\section*{Boron loss from a crystallized silicon gate through its oxide}

\subsection*{Model and conventions}

A gate of thickness $L$ lies on an oxide of thickness $d$. The coordinate $x$ runs from the gate--oxide interface ($x=0$) to the substrate side of the oxide ($x=d$). Time $t$ starts when the amorphous silicon has crystallized and the anneal temperature is reached. Concentrations are per volume, doses per area.

Boron in the gate has two forms:
\begin{itemize}
\item dissolved, concentration $C(t)$, with $C(0)=C_0$;
\item clustered or precipitated, concentration $P$, with $P(0)=P_0$.
\end{itemize}
The total is $S=C+P$, with $S_0=C_0+P_0$.

Premises:
\begin{enumerate}
\item Dissolved boron is well mixed in the gate, and none leaves through the top.
\item Clustered boron cannot enter the oxide. It stays clustered during the anneal; this premise is relaxed in a later section.
\item Boron crosses the oxide by Fickian diffusion with constant $D_{\mathrm{ox}}$.
\item At $x=0$ the dissolved species are in local equilibrium, $K=C_{\mathrm{ox}}(0,t)/C(t)$, with constant $K$.
\item The substrate is a perfect sink, $C_{\mathrm{ox}}(d,t)=0$.
\item The oxide profile is quasi-steady, and the dose stored in the oxide is neglected.
\end{enumerate}

Setting: $L=$ 50 nm, $d=$ 1.5 nm, anneal time 3600 s. The model takes an assumed total $S_0=$ 2.5 × 10²⁰ cm$^{-3}$, an assumed dissolved part $C_0=$ 10²⁰ cm$^{-3}$, an assumed $K=$ 2 and an assumed $D_{\mathrm{ox}}=$ 10⁻¹⁶ cm$^2$/s. All numerical results below belong to this model gate.

\subsection*{Wrong attempt}

\textbf{This derivation is wrong, and so is its answer.}

Take the total boron concentration as the concentration that meets the oxide:
\begin{equation}
C_{\mathrm{ox}}(0,t)=K\,S(t). \label{eq:bad}
\end{equation}
A linear profile down to the sink carries the flux
\begin{equation}
J=\frac{K D_{\mathrm{ox}}}{d}\,S(t). \label{eq:badflux}
\end{equation}
The gate loses what the oxide carries away:
\begin{equation}
L\frac{dS}{dt}=-J. \label{eq:balance}
\end{equation}
Integration from $S(0)=S_0$ gives the lost dose
\begin{equation}
Q_{\mathrm{wrong}}(t)=S_0L\left(1-e^{-t/\tau}\right),\qquad
\tau=\frac{Ld}{K D_{\mathrm{ox}}}. \label{eq:wrong}
\end{equation}
For the setting, $\tau=$ 3750 s and $Q_{\mathrm{wrong}}=$ 7.71 × 10¹⁴ cm$^{-2}$. \textbf{Wrong answer.}

\subsection*{Symptom}

Compare the answer with the supply. The gate holds a dissolved dose $C_0L=$ 5.00 × 10¹⁴ cm$^{-2}$. The predicted loss is larger. Since clustered boron cannot enter the oxide and does not dissolve, the excess has no source.

The contradiction begins when $Q_{\mathrm{wrong}}=C_0L$, at
\begin{equation}
t^{*}=\tau\ln\frac{S_0}{P_0}. \label{eq:tstar}
\end{equation}
Here $t^{*}=$ 1920 s, before the anneal ends.

A limit shows the same fault at any time $t>0$. Let all boron be clustered, $C_0=0$ and $S_0=P_0$. No atom can then enter the oxide, yet Eq.~\eqref{eq:wrong} predicts the loss $P_0L(1-e^{-t/\tau})>0$.

\subsection*{Faulty line}

The fault is Eq.~\eqref{eq:bad}. The coefficient $K$ relates boron in the oxide to \emph{dissolved} boron in the gate. Multiplying it by $S$ lets clusters feed the oxide.

Equation~\eqref{eq:balance} is sound: it conserves all boron in the gate, whatever its form. The flux inserted into it is too large by the factor $S/C$.

\subsection*{Mended derivation}

\textbf{Oxide.} In quasi-steady state $\partial^2C_{\mathrm{ox}}/\partial x^2=0$. With $C_{\mathrm{ox}}(0,t)=KC(t)$ and $C_{\mathrm{ox}}(d,t)=0$,
\begin{equation}
C_{\mathrm{ox}}(x,t)=K\,C(t)\left(1-\frac{x}{d}\right). \label{eq:profile}
\end{equation}
The flux towards the substrate is
\begin{equation}
J=-D_{\mathrm{ox}}\frac{\partial C_{\mathrm{ox}}}{\partial x}
=\frac{K D_{\mathrm{ox}}}{d}\,C(t). \label{eq:flux}
\end{equation}

\textbf{Gate.} Clusters are frozen, so $dS/dt=dC/dt$. The balance becomes
\begin{equation}
L\frac{dC}{dt}=-\frac{K D_{\mathrm{ox}}}{d}\,C,
\qquad C(t)=C_0e^{-t/\tau},
\qquad \tau=\frac{Ld}{K D_{\mathrm{ox}}}. \label{eq:decay}
\end{equation}

\textbf{Dose.} Integrate the flux:
\begin{equation}
Q(t)=\int_0^t J(t')\,dt'
=C_0L\left(1-e^{-t/\tau}\right). \label{eq:right}
\end{equation}
In this result $C_0$ is the initial \emph{dissolved} concentration. It equals the total when $P_0=0$.

\textbf{Limits.} For $t\ll\tau$, $Q\simeq KD_{\mathrm{ox}}C_0t/d$, which does not depend on $L$. For $t\to\infty$, $Q\to C_0L$, and the gate retains the clustered dose $P_0L$. With $C_0=0$ the loss vanishes, so the symptom is gone.

The lost dose is plotted against time for the wrong and the mended formula, with $L=$ 50 nm, $d=$ 1.5 nm, $K=$ 2, $D_{\mathrm{ox}}=$ 10⁻¹⁶ cm$^2$/s, $S_0=$ 2.5 × 10²⁰ cm$^{-3}$ and $C_0=$ 10²⁰ cm$^{-3}$ held fixed. The wrong curve crosses the dissolved dose $C_0L$ at $t^{*}=$ 1920 s and keeps rising, whereas the mended curve approaches $C_0L$ from below.

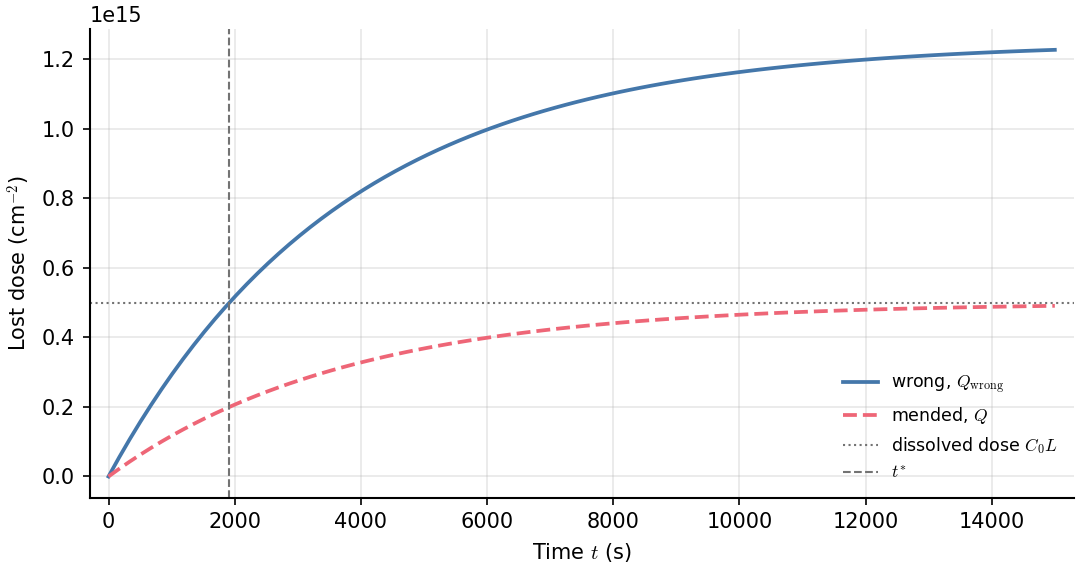

\subsection*{Size of the error}

Dividing Eq.~\eqref{eq:wrong} by Eq.~\eqref{eq:right} gives, for every $t>0$,
\begin{equation}
\frac{Q_{\mathrm{wrong}}}{Q}=\frac{S_0}{C_0},
\qquad
\frac{Q_{\mathrm{wrong}}-Q}{Q}=\frac{P_0}{C_0}. \label{eq:error}
\end{equation}
The slip changes the amplitude and leaves $\tau$ intact. A check of the time constant therefore cannot reveal it; a check of the dose can.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong & Mended\\
\hline
Initial flux (cm$^{-2}$ s$^{-1}$) & 3.33 × 10¹¹ & 1.33 × 10¹¹\\
Loss after the anneal (cm$^{-2}$) & 7.71 × 10¹⁴ & 3.09 × 10¹⁴\\
Loss for $t\to\infty$ (cm$^{-2}$) & 1.25 × 10¹⁵ & 5.00 × 10¹⁴\\
\hline
\end{tabular}
\end{center}

The wrong loss is 2.50 times the mended one, an overestimate of 150\%. The absolute error after the anneal is 4.63 × 10¹⁴ cm$^{-2}$.

\subsection*{Check of the quasi-steady premise}

Integrating Eq.~\eqref{eq:profile} over the oxide gives a stored dose $KCd/2$. Relative to the dissolved gate dose $CL$ this is $\varepsilon/2$, with
\begin{equation}
\varepsilon=\frac{Kd}{L}.
\end{equation}
Here $\varepsilon=$ 0.0600, so the stored fraction is 0.0300.

The effect on the decay rate follows from the time-dependent diffusion equation. A mode that vanishes at the sink is
\begin{equation}
C_{\mathrm{ox}}\propto\sin\!\left[\beta\left(1-\frac{x}{d}\right)\right]e^{-\Gamma t},
\qquad \Gamma=\frac{\beta^2D_{\mathrm{ox}}}{d^2}.
\end{equation}
At $x=0$ the gate concentration is $C=C_{\mathrm{ox}}/K$, and the balance reads
\begin{equation}
\frac{L}{K}\frac{\partial C_{\mathrm{ox}}}{\partial t}
=D_{\mathrm{ox}}\frac{\partial C_{\mathrm{ox}}}{\partial x}
\quad\Rightarrow\quad
\beta\tan\beta=\varepsilon. \label{eq:mode}
\end{equation}
For the lowest root, $\beta\tan\beta=\beta^2+\beta^4/3+\dots$ yields $\beta^2=\varepsilon-\varepsilon^2/3+\dots$, and hence
\begin{equation}
\Gamma\tau=\frac{\beta^2}{\varepsilon}=1-\frac{\varepsilon}{3}+\dots
\end{equation}
The numerical root of Eq.~\eqref{eq:mode} gives $\Gamma\tau=$ 0.9803. The slowest decay rate is thus lowered by 2.0\% relative to $1/\tau$.

\subsection*{Clusters that dissolve slowly}

Now let clusters release boron at a rate $k$ per atom, without re-clustering:
\begin{equation}
P(t)=P_0e^{-kt}.
\end{equation}
Between $s$ and $s+ds$ the concentration $P_0ke^{-ks}ds$ becomes dissolved. By time $t$ a fraction $1-e^{-(t-s)/\tau}$ of it has left the gate. The balance is linear, so the contributions add:
\begin{equation}
Q(t)=C_0L\left(1-e^{-t/\tau}\right)+P_0L\,G(t), \label{eq:release}
\end{equation}
\begin{equation}
G(t)=\int_0^t ke^{-ks}\left[1-e^{-(t-s)/\tau}\right]ds
=1-\frac{e^{-kt}-k\tau e^{-t/\tau}}{1-k\tau},
\qquad k\tau\neq1. \label{eq:G}
\end{equation}

Consequences:
\begin{itemize}
\item For $k\to0$, $G\to0$ and Eq.~\eqref{eq:right} returns.
\item For $k\to\infty$, $G\to1-e^{-t/\tau}$ and Eq.~\eqref{eq:wrong} returns. The wrong answer thus describes clusters that dissolve at once.
\item For small $t$, $G\simeq kt^2/(2\tau)$. The loss from clusters starts quadratically, because an atom must first leave its cluster and then leave the gate.
\item For finite $k$ and $t>0$, the bracket in Eq.~\eqref{eq:G} is at most $1-e^{-t/\tau}$, and $\int_0^tke^{-ks}ds=1-e^{-kt}<1$. Hence $G<1-e^{-t/\tau}$, and with $P_0>0$ the wrong formula overestimates the loss.
\end{itemize}

With an assumed $k=$ 2 × 10⁻⁵ s$^{-1}$, clusters add 1.88 × 10¹³ cm$^{-2}$ during the anneal. This is 6.1\% of the loss in the frozen-cluster model. The total remains below $Q_{\mathrm{wrong}}$.

\subsection*{Exercises with solutions}

Clusters are frozen in all three exercises.

\textbf{1. Time to a given loss.} When has half of the dissolved dose left the gate, and what time does the wrong formula give for the same dose?

\emph{Solution.} Setting $Q=C_0L/2$ in Eq.~\eqref{eq:right} gives $t=\tau\ln2=$ 2600 s. Setting $Q_{\mathrm{wrong}}=C_0L/2$ gives
\begin{equation}
t_{\mathrm{wrong}}=-\tau\ln\left(1-\frac{C_0}{2S_0}\right),
\end{equation}
which is 837 s. The slip makes the gate appear to empty too early.

\textbf{2. Diffusivity from a loss.} A made-up reading gives a loss of 2 × 10¹⁴ cm$^{-2}$ after the same anneal. Keep $L$, $d$, $K$, $C_0$ and $S_0$, but treat $D_{\mathrm{ox}}$ as unknown. Find it, and find the error caused by the slip.

\emph{Solution.} Inverting Eq.~\eqref{eq:right},
\begin{equation}
D_{\mathrm{ox}}=-\frac{Ld}{Kt}\ln\left(1-\frac{Q}{C_0L}\right).
\end{equation}
The result is 5.32 × 10⁻¹⁷ cm$^2$/s. Replacing $C_0$ by $S_0$ gives the wrong value 1.82 × 10⁻¹⁷ cm$^2$/s. With $q=Q/(C_0L)<1$ and $f=C_0/S_0<1$, the ratio of wrong to mended value is
\begin{equation}
\frac{\ln(1-fq)}{\ln(1-q)}
=\frac{\sum_{n\ge1}f^nq^n/n}{\sum_{n\ge1}q^n/n}<f.
\end{equation}
Here the ratio is 0.341, below $f=$ 0.400. An overestimated supply leads to an underestimated diffusivity.

\textbf{3. More boron, same solution.} The total $S_0$ is doubled at fixed $C_0$, $L$, $d$, $K$ and $D_{\mathrm{ox}}$. How does the loss change?

\emph{Solution.} All added boron is clustered. Equation~\eqref{eq:right} contains neither $S_0$ nor $P_0$, so $Q(t)$ is unchanged. The wrong formula doubles the loss. The added dose stays in the gate.